Monotone convergence and interlacing of plane-wave energies with the cutoff

Raising the cutoff of a plane-wave calculation adds basis functions and removes none. At a fixed potential, this nesting makes each eigenvalue descend toward its complete-basis value, with an error quadratic in the error of the wavefunction. It also makes the self-consistent total energy descend, while a self-consistent Kohn–Sham eigenvalue can move either way. These statements are derived below and then applied to H₂ in a cubic box.

1. Premises and conventions

We use Hartree atomic units: energies are in hartree (1 Eh = 27.2114 eV) and lengths in bohr (1 bohr = 0.05292 nm). The bracket ⟨φ|ψ⟩ is the integral of φ*ψ over one cell. Eigenvalues are numbered in ascending order and repeated according to their degeneracy.

P1. The periodic cell, of volume Ω, and the Bloch vector k are fixed. All functions obey φ(r + R) = exp(ik·R) φ(r) for every lattice vector R.

P2. The Hamiltonian is H = T + V, with T = −½∇². The potential V is Hermitian and lattice periodic, and may be local or nonlocal. Neither V nor its matrix element between two given plane waves depends on the cutoff.

P3. There are constants 0 ≤ a < 1 and b ≥ 0 such that every function of finite kinetic energy satisfies

|⟨φ|V|φ⟩| ≤ a⟨φ|T|φ⟩ + b⟨φ|φ⟩.

A bounded potential meets P3 with a = 0, and the Coulomb potential of point nuclei meets it by Hardy's inequality. In a finite cell T has a discrete spectrum. By the theorem on form-bounded perturbations, P3 then gives H a discrete spectrum λ₁ ≤ λ₂ ≤ … and a complete orthonormal set of eigenfunctions ψ₁, ψ₂, … . We call the λ_n the complete-basis eigenvalues.

2. The basis and the secular equation

Each reciprocal lattice vector G defines a plane wave

χ_G(r) = exp[i(k + G)·r]/√Ω.

These waves are orthonormal. The cutoff Ec selects those with

½|k + G|² ≤ Ec.   (1)

Let N be their number and S_N the space they span. By P1 the kinetic energy of each wave is fixed, so a wave that passes the test (1) at one cutoff passes it at every higher cutoff. The spaces are therefore nested. Waves of equal kinetic energy form a shell and enter together. Giving the waves of each shell an arbitrary order defines S_N for every N, with S_N contained in S_(N+1).

The energy of a nonzero trial function is its Rayleigh quotient,

Q[φ] = ⟨φ|H|φ⟩/⟨φ|φ⟩.

Insert φ = Σ c_G χ_G and set the derivative of Q with respect to each c_G* to zero. With ε for the stationary value, the result is the secular equation

½|k + G|² c_G + Σ_G′ ⟨χ_G|V|χ_G′⟩ c_G′ = ε c_G.   (2)

This is a Hermitian N × N eigenvalue problem. It has real eigenvalues ε_n(N) and orthonormal eigenfunctions φ_n in S_N. By P2, enlarging the basis adds rows and columns to the matrix and leaves the existing entries unchanged.

3. The min–max principle

Expand a function of S_N in the eigenfunctions, φ = Σ b_i φ_i. Its quotient is

Q[φ] = Σ |b_i|² ε_i(N) / Σ |b_i|²,   (3)

a weighted mean of the eigenvalues. From this we prove

ε_n(N) = min over U of (max of Q[φ] for φ in U),   (4)

where U runs over all n-dimensional subspaces of S_N.

First take U to be the span of φ₁, …, φ_n. The mean (3) then involves the lowest n eigenvalues, and its maximum is ε_n(N), reached at φ_n. The minimum in (4) is thus at most ε_n(N).

Next take any n-dimensional U. The requirements b₁ = … = b_(n−1) = 0 are n − 1 homogeneous linear conditions on n coordinates, so a nonzero function in U satisfies them. For that function, (3) is a mean of eigenvalues with index n or higher, so Q ≥ ε_n(N). The minimum in (4) is thus at least ε_n(N), and (4) follows.

The same two steps apply to an expansion in the ψ_i. They show that λ_n is given by (4) when U runs over all n-dimensional spaces of Bloch functions of finite kinetic energy.

4. Monotonicity, upper bound and interlacing

Every subspace of S_N is also a subspace of S_(N+1), and it has the same maximum of Q in both, because H is unchanged. A minimum over more candidates cannot be higher. The candidates for λ_n include all of these subspaces. Hence

λ_n ≤ ε_n(N+1) ≤ ε_n(N),   n ≤ N.

Each computed level is an upper bound to the complete-basis level with the same index. No assumption about occupation was made, so this holds for occupied and empty levels alike.

To limit how far a level can drop, let U be the span of the lowest n + 1 eigenfunctions in S_(N+1). By (3), Q ≤ ε_(n+1)(N+1) throughout U. Now require the coefficient of the newly added wave to vanish. This single linear condition leaves a subspace of dimension at least n, and that subspace lies in S_N. Any n-dimensional part of it is a candidate in (4), so ε_n(N) ≤ ε_(n+1)(N+1). Together,

λ_n ≤ ε_n(N+1) ≤ ε_n(N) ≤ ε_(n+1)(N+1).   (5)

This is Cauchy's interlacing theorem for the plane-wave matrix: each old level lies between two consecutive new ones. When a rise in cutoff admits m waves, applying (5) m times gives

λ_n ≤ ε_n(N+m) ≤ ε_n(N) ≤ ε_(n+m)(N+m).   (6)

Between shells the matrix does not change. As a function of Ec, each level is therefore a staircase with no upward step.

5. Convergence and the quadratic error

The staircase descends to λ_n itself. To see this, truncate the Fourier series of ψ₁, …, ψ_n at the cutoff. The norm and the kinetic energy of each ψ_i are convergent sums over G, so the discarded tails tend to zero in both. By P3 their contributions to the matrix elements of V tend to zero as well.

The n × n overlap matrix of the truncated functions thus tends to the identity, and their matrix of H tends to diag(λ₁, …, λ_n). At large cutoff they span an n-dimensional candidate in (4) whose maximum of Q tends to λ_n. Since ε_n(N) lies between λ_n and that maximum, it tends to λ_n.

For the size of the error, take normalized φ_n and ψ_n and define the wavefunction error δ = φ_n − ψ_n. Normalization gives

ε_n(N) − λ_n = ⟨φ_n|H − λ_n|φ_n⟩.

Substitute φ_n = ψ_n + δ. Of the four resulting terms, three contain (H − λ_n)ψ_n or its adjoint and vanish. What remains is

ε_n(N) − λ_n = ⟨δ|H − λ_n|δ⟩.   (7)

There is no term linear in δ. Applying P3 to the right side gives

0 ≤ ε_n(N) − λ_n ≤ (1 + a)⟨δ|T|δ⟩ + (b + |λ_n|)⟨δ|δ⟩.

The eigenvalue error is thus quadratic in the wavefunction error, measured in a norm that includes its kinetic energy.

A two-sided bound follows for the lowest level when a larger basis, of M > N waves, serves as reference. Expand the lowest eigenfunction of S_N in the eigenfunctions of S_M, with coefficients b_i, and put sin²θ = 1 − |b₁|². The angle θ measures the distance between the two lowest eigenfunctions. Equation (3) gives

ε₁(N) − ε₁(M) = Σ_(i≥2) |b_i|² [ε_i(M) − ε₁(M)].

The weights in this sum add up to sin²θ. Replacing each bracket by the smallest or the largest one yields

[ε₂(M) − ε₁(M)] sin²θ ≤ ε₁(N) − ε₁(M) ≤ [ε_M(M) − ε₁(M)] sin²θ.   (8)

6. The self-consistent total energy

In Kohn–Sham theory the potential depends on the density, and the density changes with the cutoff. We therefore replace the fixed Hamiltonian by a fixed energy functional,

E = Σ_k W_k Σ_n f_nk ⟨φ_nk|T + V_ext|φ_nk⟩ + E_H[ρ] + E_xc[ρ] + E_ion.

Here W_k are the k-point weights, f_nk the occupations and ρ = Σ_k W_k Σ_n f_nk |φ_nk|² the electron density. V_ext is the external potential of the nuclei. The last three terms are the Hartree, exchange-correlation and ion–ion energies. Two further premises are needed.

P4. The cell, nuclei, k-points, weights and electron number are fixed. The functional is continuous and bounded below. It assigns the same value to the same orbitals and occupations at every cutoff, including any numerical integration that it contains.

P5. E(Ec) is the global minimum of E over orthonormal orbitals within the cutoff and over occupations between 0 and 2 that give the fixed electron number. The basis is large enough to hold these electrons.

Take the minimizing orbitals at Ec, and extend them to a higher cutoff Ec′ by giving the new waves zero coefficients. They remain orthonormal and keep their density and electron number. By P4 they also keep their energy. They are an admissible trial state at Ec′, so the minimum there cannot be higher. With E∞ for the infimum over all orbitals of finite kinetic energy,

E∞ ≤ E(Ec′) ≤ E(Ec)   for Ec′ > Ec.   (9)

The bound refers to the chosen functional and to one structure. The cutoff error of an energy difference between two structures is a difference of two non-negative errors, so (9) assigns it no sign.

Making E stationary with respect to the orbitals gives (2) with V equal to V_ext plus the Hartree and exchange-correlation potentials. These two potentials depend on the density, so self-consistent runs at different cutoffs can have different matrices in their common block. Premise P2, on which (5) rests, is then not met.

7. Two electrons in one orbital

For explicit results, put two electrons of opposite spin in one normalized orbital φ at one k-point. Choose E_xc = −E_H/2, the exchange energy that removes the Hartree self-interaction of each electron, with no correlation term. The G = 0 component of each electrostatic potential is set to zero at every cutoff, which fixes the zero of energy.

Define p = |φ|² and its Fourier coefficients p_G = ∫ p exp(−iG·r) dr, taken over the cell. With w_G = 4π/(Ω|G|²), Poisson's equation gives the potential u of one electron and the repulsion J of the pair:

u(r) = Σ_(G≠0) w_G p_G exp(iG·r),

J[p] = ∫ u p dr = Σ_(G≠0) w_G |p_G|² ≥ 0.

Since ρ = 2p, we have E_H = 2J and E_xc = −J. The total energy is

E[φ] = 2⟨φ|T + V_ext|φ⟩ + J[p] + E_ion.

J is a quadratic form, so for any other orbital φ′, with p′ = |φ′|²,

J[p′] − J[p] = 2∫ u (p′ − p) dr + J[p′ − p].   (10)

The linear term shows that stationarity of E gives (2) with the Kohn–Sham operator F = T + V_ext + u. Its occupied eigenvalue is ε = ⟨φ|T + V_ext|φ⟩ + J, and therefore

E = 2ε − J + E_ion.   (11)

Now subtract E[φ] from E[φ′] and use (10). The linear term combines with T + V_ext to form F, built from φ:

E[φ′] − E[φ] = 2(⟨φ′|F|φ′⟩ − ε) + J[p′ − p].   (12)

Three consequences follow. First, suppose that φ is self-consistent and ε is the lowest eigenvalue of F in the basis. Both terms in (12) are then non-negative for every normalized φ′ in that basis, so φ is a global minimum. This is a test of P5.

Second, let φ be the solution in a larger basis and φ′ the solution in a smaller one, with δ = φ′ − φ. The steps that gave (7) turn the first term of (12) into 2⟨δ|F − ε|δ⟩. The second term is quadratic in p′ − p = 2 Re(φ*δ) + |δ|². The total-energy error thus begins at second order in δ.

Third, (11) relates the changes between two cutoffs:

Δε = (ΔE + ΔJ)/2.   (13)

By (10), ΔJ contains a term of first order in δ. The eigenvalue rises whenever the repulsion grows by more than the total energy falls.

8. A Kohn–Sham eigenvalue that rises

One solvable case proves that such a rise occurs. Assume a model cell with sides ℓ/2, ℓ/2 and ℓ, the long side along z, and take k = (0, 0, π/ℓ). Write ξ = πz/ℓ and τ = π²/(2ℓ²). The first shell, exp(±iξ), has kinetic energy τ, and the second, exp(±3iξ), has 9τ. Any wave with a transverse component has at least 17τ, so the first two cutoffs give N = 2 and N = 4.

For G = (0, 0, 2πj/ℓ) we have w_G = 4/(πℓj²). Assume ℓ = 5π³/2, which makes w_G = 20τ/j², and assume the external potential

V_ext = −τ [34 cos 2ξ + 14 cos 4ξ + (4/9) cos 6ξ].

Try the orbital φ = √(2/Ω) (α cos ξ + β cos 3ξ), with α² + β² = 1. Squaring it gives

Ωp = 1 + Σ_j q_j cos 2jξ,   (q₁, q₂, q₃) = (α² + 2αβ, 2αβ, β²).

The definitions of u and J then yield

u = 20τ Σ_j (q_j/j²) cos 2jξ,   J = 10τ Σ_j q_j²/j².

Write the total potential as V_ext + u = τ Σ_j v_j cos 2jξ. It is even in ξ, so F splits into a block for (cos ξ, cos 3ξ) and a block for (sin ξ, sin 3ξ). Averaging products of these functions over the cell gives, with upper signs for the cosines,

F₁₁ = τ(1 ± v₁/2),   F₁₂ = τ(v₁ ± v₂)/2,   F₂₂ = τ(9 ± v₃/2).

For N = 2, take α = 1 and β = 0. Then q₁ = 1 and v₁ = −14. The cosine has eigenvalue −6τ and the sine has 8τ. The orbital is self-consistent and lowest, so by (12) it is a global minimum. It has J = 10τ and, by (11), E − E_ion = −22τ.

For N = 4, take α = 2/√5 and β = 1/√5. Then (q₁, q₂, q₃) = (8/5, 4/5, 1/5) and (v₁, v₂, v₃) = (−2, −10, 0). In units of τ the cosine block has rows (0, −6) and (−6, 9). Its eigenvalues are −3 and 12, and the lower one has the eigenvector (2, 1), which reproduces the assumed orbital. The sine block has rows (2, 4) and (4, 9). Its trace and determinant are positive, so both its eigenvalues are positive.

This orbital is again a global minimum, with J = 27.2τ and E − E_ion = −33.2τ. Raising the cutoff has lowered the total energy and raised the occupied eigenvalue from −6τ to −3τ.

9. Numerical illustration: H₂ in a fixed cubic box

We model a molecule of the process gas H₂ with the functional of Section 7 at k = 0. The assumed parameters are a periodic cubic box of side L = 5 bohr and a bond length d = 1.4 bohr, with point protons at (0, 0, ±d/2). All results belong to this periodic model.

Adding the Coulomb potentials of the two protons gives the Fourier coefficients

V_ext,G = −2 w_G cos(G_z d/2),   G ≠ 0.

The matrix element of this local potential in (2) is its coefficient at G − G′. With the same zero of potential, Ewald's formula for the ion–ion energy is

E_ion = ½ Σ′ erfc(ηs)/s + 2 Σ_(G≠0) w_G cos²(G_z d/2) exp[−|G|²/(4η²)] − 2η/√π − 2π/(Ωη²).

The primed sum runs over the distances s from each proton in the cell to all other protons, periodic images included. The result is independent of the splitting parameter η and of Ec. It is E_ion = -0.3839 Eh.

The reciprocal vectors are 2π/L times triples of integers, so shells enter at 2π²/L² times the sum of the three squared integers. The sums 0, 1, 2 and 3 give N = 1, 7, 19 and 27. For N = 1 the orbital is constant, so ε = J = 0 and E = E_ion.

For the larger sets, start from the lowest eigenfunction of T + V_ext. Form p_G = Σ_G′ c_(G′+G) c_G′*, build F, take its lowest eigenfunction with the symmetry of the molecule in the box, and repeat to self-consistency. Diagonalizing the final F among all N waves confirms that ε is its lowest eigenvalue. By (12), each energy below is therefore the global minimum at its cutoff.

Ec (eV)    N     E (Eh)     J (Eh)    ε (Eh)
0          1     -0.3839    0         0
21.5       7     -0.5823    0.0264    -0.0860
43.0       19    -0.6938    0.0562    -0.1268
64.5       27    -0.7216    0.0662    -0.1358

The total energy falls at every step, as (9) requires. The repulsion J grows at every step, but by less than E falls, so by (13) ε falls too in this model. In the last step E drops by 0.02784 Eh. Equation (12) divides this into 0.02695 Eh from the orbital term and 0.00089 Eh from the density term.

The plot below shows the self-consistent E − E_ion, J and ε against the cutoff, at L = 5 bohr and d = 1.4 bohr. Each is a staircase that changes only where a shell enters, at 21.5, 43.0 and 64.5 eV. By (11), ε lies midway between the other two curves, so it steps down here because each fall of E exceeds the accompanying rise of J.

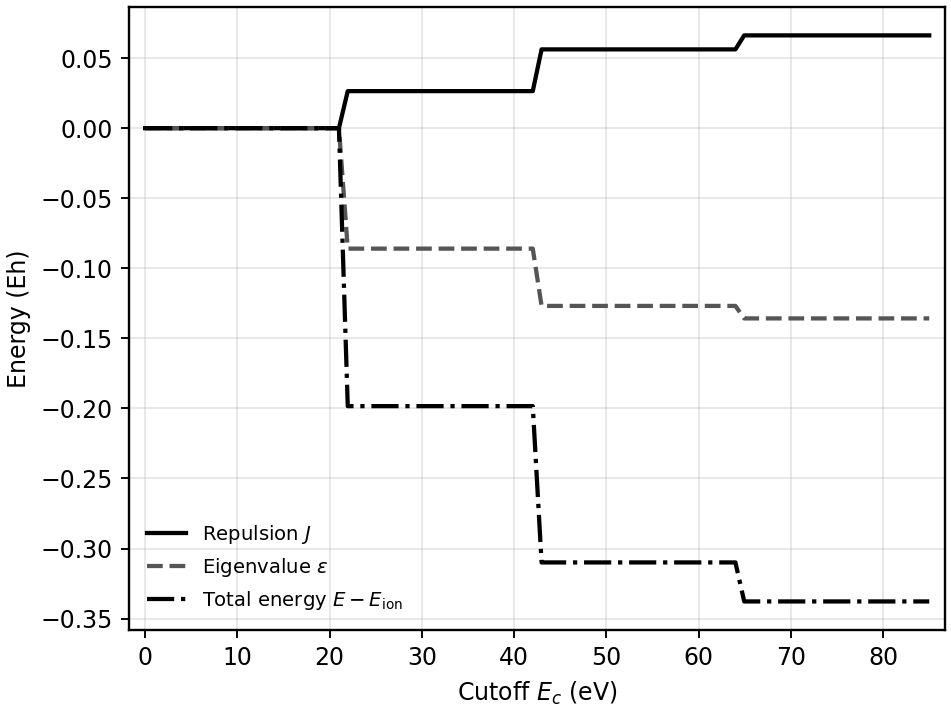

To display interlacing, hold the potential fixed by taking H = T + V_ext in the same box. The set N = 20 adds the single wave G = (2π/L)(1, 1, 1) to the set N = 19.

N     ε₁ (Eh)     ε₂ (Eh)    ε₃ (Eh)
7     -0.11376    0.68501    0.78360
19    -0.18852    0.56002    0.68624
20    -0.19103    0.55619    0.68207
27    -0.20956    0.53028    0.64977

No level rises down a column, in agreement with (6). The two middle rows interlace as in (5):

ε₁(20) ≤ ε₁(19) ≤ ε₂(20) ≤ ε₂(19) ≤ ε₃(20) ≤ ε₃(19).

The lowest eigenfunctions for N = 19 and M = 27 differ by sin²θ = 0.00959. The quadratic bound (8) then places the difference of their eigenvalues between 0.00709 Eh and 0.0253 Eh, and the computed difference is 0.0210 Eh.

By (6), each entry in the last row of the second table is an upper bound to the corresponding complete-basis level of T + V_ext. By (9), the self-consistent energy at the highest cutoff bounds the complete-basis total energy of the model: E∞ ≤ -0.7216 Eh.